# When cooling can raise the total dark count rate of a SPAD

Cooling a single-photon avalanche diode (SPAD) slows the thermally activated events that start dark counts. It also slows the emptying of traps, so more trapped carriers survive the hold-off and trigger afterpulses. The total rate follows whichever change is stronger. The derivation below turns this competition into a test on two numbers: the ratio of the activation energies and the afterpulse prefactor.

## Premises

The diode is in the dark, and every avalanche is one count.

1. While the diode is armed, primary avalanches start as a Poisson process of rate $D$.
2. After each avalanche the diode is disarmed for a fixed hold-off $h>0$. Carriers released or generated during this time produce no count.
3. Each avalanche leaves, with probability $p_0$, one trapped carrier whose release triggers an avalanche if the diode is armed. Here $0<p_0<1$. The release time is exponentially distributed with mean $s$, the trap lifetime. Each avalanche sets the trap state afresh.
4. With $\beta=1/(k_BT)$, the temperature dependences are
$$D=D_\infty e^{-\beta E_a},\qquad s=s_\infty e^{\beta E_t},\qquad E_a,E_t>0 .$$
The quantities $D_\infty$, $s_\infty$, $E_a$, $E_t$, $p_0$ and $h$ do not depend on temperature.

## Step 1: the total rate

A trapped carrier survives the hold-off with probability $e^{-h/s}$. A triggering carrier is therefore still present at re-arming with probability
$$p=p_0e^{-h/s}.$$

The exponential law has no memory, so the remaining release time again has mean $s$. Two cases follow re-arming:

- With probability $p$, release and primary generation compete. Their rates add, and the mean wait is $1/(D+1/s)=s/(1+Ds)$.
- With probability $1-p$, a primary event must start the next avalanche. The mean wait is $1/D$.

The mean interval between counts is thus
$$\tau=h+\frac{ps}{1+Ds}+\frac{1-p}{D}.$$

Since each avalanche resets the state, the intervals are independent and identically distributed. The renewal theorem gives the long-term rate $R=1/\tau$, or
$$R=\frac{D}{1-p}\,\frac{1}{1+\delta},\qquad \delta=\frac{D}{1-p}\left(h+\frac{ps}{1+Ds}\right).$$

The low-rate limit is $D_\infty\to0$ over a fixed, finite temperature interval. There $\delta$ and its derivative with respect to $\beta$ both vanish in proportion to $D_\infty$. Both the rate and its logarithmic slope then follow from
$$\boxed{R=\frac{D}{1-p}}$$

In this limit $p$ is the probability that an avalanche is followed by an afterpulse.

## Step 2: the slope on cooling

Cooling means increasing $\beta$. Define
$$x=\frac hs,\qquad r=\frac{E_a}{E_t}.$$

Because $s$ grows as $e^{\beta E_t}$, we have $dx/d\beta=-E_tx$. From $p=p_0e^{-x}$ it follows that
$$\frac{dp}{d\beta}=-p\,\frac{dx}{d\beta}=E_t\,x\,p .$$

Differentiating $\ln R=\ln D_\infty-\beta E_a-\ln(1-p)$ gives
$$\frac{d\ln R}{d\beta}=-E_a+\frac{1}{1-p}\frac{dp}{d\beta}
=E_t\,[\,g(x)-r\,],$$
$$g(x)=\frac{xp}{1-p}=\frac{p_0x}{e^x-p_0}.$$

The rate rises on cooling where $g(x)>r$ and falls where $g(x)<r$. A turning point requires
$$\frac{E_a}{E_t}=\frac hs\,\frac{p}{1-p}.$$

## Step 3: no rise when $E_a\ge E_t$

For $x>0$, $e^x>1+x$. Since $p_0<1$,
$$p_0x+p_0=p_0(1+x)<1+x<e^x .$$

Subtracting $p_0$ gives $p_0x<e^x-p_0$, which is $g(x)<1$. If $E_a\ge E_t$, then $r\ge1>g(x)$ and the slope is negative at every temperature. The low-rate total then falls throughout cooling.

The condition $E_a<E_t$ is therefore necessary for a rise. To find out whether it is sufficient, we need the largest value of $g$.

## Step 4: the exact threshold

The derivative is
$$g'(x)=\frac{p_0\,[(1-x)e^x-p_0]}{(e^x-p_0)^2}.$$

The function $(1-x)e^x$ has derivative $-xe^x$. It decreases from 1 at $x=0$ to 0 at $x=1$ and is negative beyond. It therefore equals $p_0$ at one point $x_m$, with $0<x_m<1$. Hence $g$ rises up to $x_m$ and falls afterwards.

At the maximum, $e^{x_m}=p_0/(1-x_m)$, so $e^{x_m}-p_0=p_0x_m/(1-x_m)$ and
$$g(x_m)=1-x_m\equiv m,\qquad m\,e^{1-m}=p_0 .$$

Turning points exist when $r<m$. On $0<r<1$ the function $re^{1-r}$ increases, because its derivative is $(1-r)e^{1-r}$. The inequality $r<m$ is therefore equivalent to
$$\boxed{E_a<E_t\quad\text{and}\quad r\,e^{1-r}<p_0,\qquad r=\frac{E_a}{E_t}}$$

So $E_a<E_t$ alone is not sufficient: $p_0$ must also exceed the threshold $re^{1-r}$. At equality, $g$ touches $r$ at one point without crossing it, and the rate has no turning point.

## Step 5: where the rise begins and ends

When the boxed condition holds, $g(x)=r$ has two roots, since $g$ tends to zero both for $x\to0$ and for $x\to\infty$. Call them $x_c<x_m<x_w$, for cold and warm. Cooling moves $x$ downward, so the rate passes through three ranges:

| Range of $h/s$ | Rate on cooling |
|---|---|
| $x>x_w$ | falls |
| $x_c<x<x_w$ | rises |
| $x<x_c$ | falls |

The root $x_w$ marks a local minimum of $R$, and $x_c$ marks a local maximum. Both lie at positive finite temperatures if $x_w<h/s_\infty$.

With a lifetime $s_{\rm ref}$ at temperature $T_{\rm ref}$, the trap law gives
$$\frac1T=\frac1{T_{\rm ref}}+\frac{k_B}{E_t}\ln\frac{h}{s_{\rm ref}\,x},\qquad x=x_w\ \text{or}\ x_c .$$

The height of the rise follows from two relations. Between the turning points, $D$ changes by the factor $(x_c/x_w)^r$, because $D$ is proportional to $x^r$. At each turning point $p/(1-p)=r/x$, so $1/(1-p)=1+r/x$. Therefore
$$\frac{R_c}{R_w}=\left(\frac{x_c}{x_w}\right)^r\frac{1+r/x_c}{1+r/x_w}.$$

This ratio depends on $r$ and $p_0$. The hold-off shifts the temperatures of the turning points but leaves the ratio unchanged.

A design rule also follows. To keep the rate falling all the way from warm conditions down to a temperature $T$, choose
$$h\ge x_w\,s(T).$$

Then $x\ge x_w$ throughout the cooling, with equality at most at its end.

## Numerical illustration: a tunnelling-limited silicon SPAD

Consider a model of a thin, heavily doped silicon SPAD whose primary dark counts are limited by tunnelling, with $E_a=$ 0.03 eV. The hold-off is 80 ns. The assumed trap parameters are $E_t=$ 0.3 eV, $p_0=$ 0.4 and a lifetime of 10 ns at 300 K. The assumed primary rate at that temperature is 1000 s⁻¹. The results below belong to this model.

**Threshold.** The energy ratio is $r=$ 0.100, and $re^{1-r}=$ 0.246. This is smaller than $p_0$, so a range of rising rate exists.

**Turning points.** Solving $g(x)=r$ gives $x_w=$ 2.23 and $x_c=$ 0.208. The corresponding temperatures are 270.3 K for the minimum and 228.2 K for the maximum.

The table lists the low-rate total $R=D/(1-p)$ and the correction $\delta$ from Step 1.

| $T$ (K) | $s$ (ns) | $p$ | $D$ (s⁻¹) | $R$ (s⁻¹) | $\delta$ |
|---|---|---|---|---|---|
| 300 | 10 | 1.34 × 10⁻⁴ | 1000 | 1000 | 8.0 × 10⁻⁵ |
| 270.3 | 35.8 | 0.0428 | 880 | 920 | 7.5 × 10⁻⁵ |
| 228.2 | 385 | 0.325 | 694 | 1028 | 2.1 × 10⁻⁴ |
| 200 | 3310 | 0.390 | 560 | 918 | 0.0013 |

Between the two turning points the primary rate falls, yet the total grows by a factor of 1.12. At the maximum it even exceeds its value at 300 K. The full expression $R=1/\tau$ gives the same ordering of these three rates.

Read from right to left, in the direction of cooling, the low-rate total $R$ falls, rises between the two marked temperatures and falls again, while the primary rate $D$ falls throughout. Both rates are plotted against temperature at a fixed hold-off of 80 ns, with $E_a=$ 0.03 eV, $E_t=$ 0.3 eV, $p_0=$ 0.4 and the reference lifetime and primary rate given above.

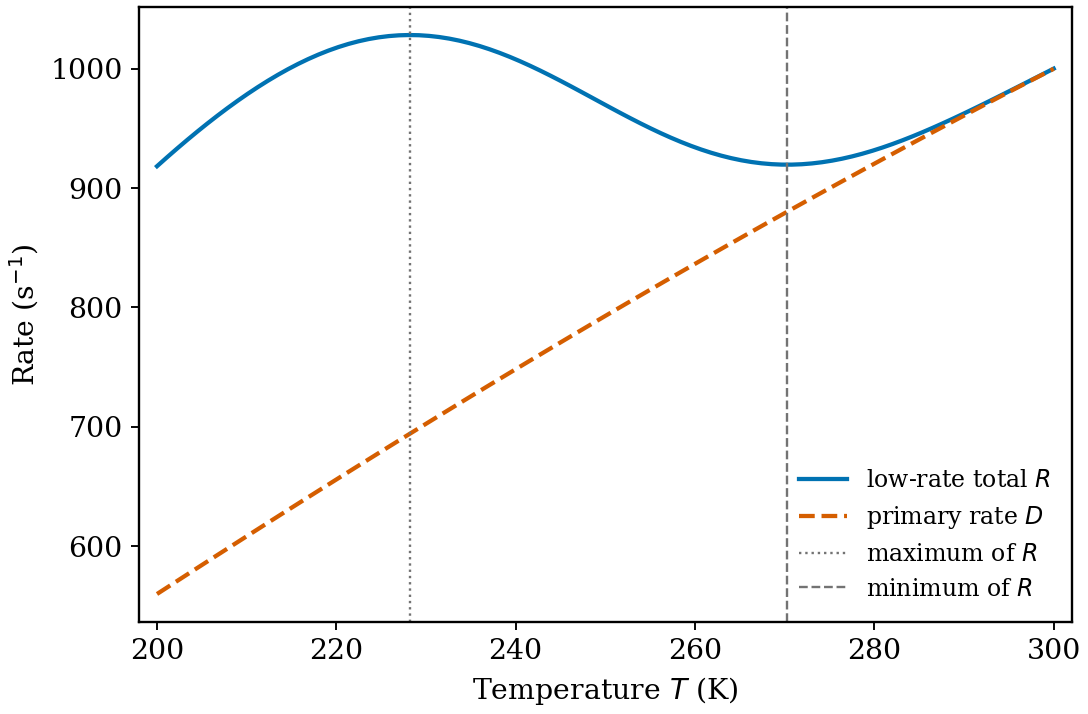

**Choice of hold-off.** For the low-rate total to fall all the way from 300 K to 200 K, the design rule requires $h\ge$ 7.39 µs. At this limiting hold-off the low-rate total at 200 K is 585 s⁻¹, compared with 918 s⁻¹ at the original setting, and $\delta$ there is 0.0044.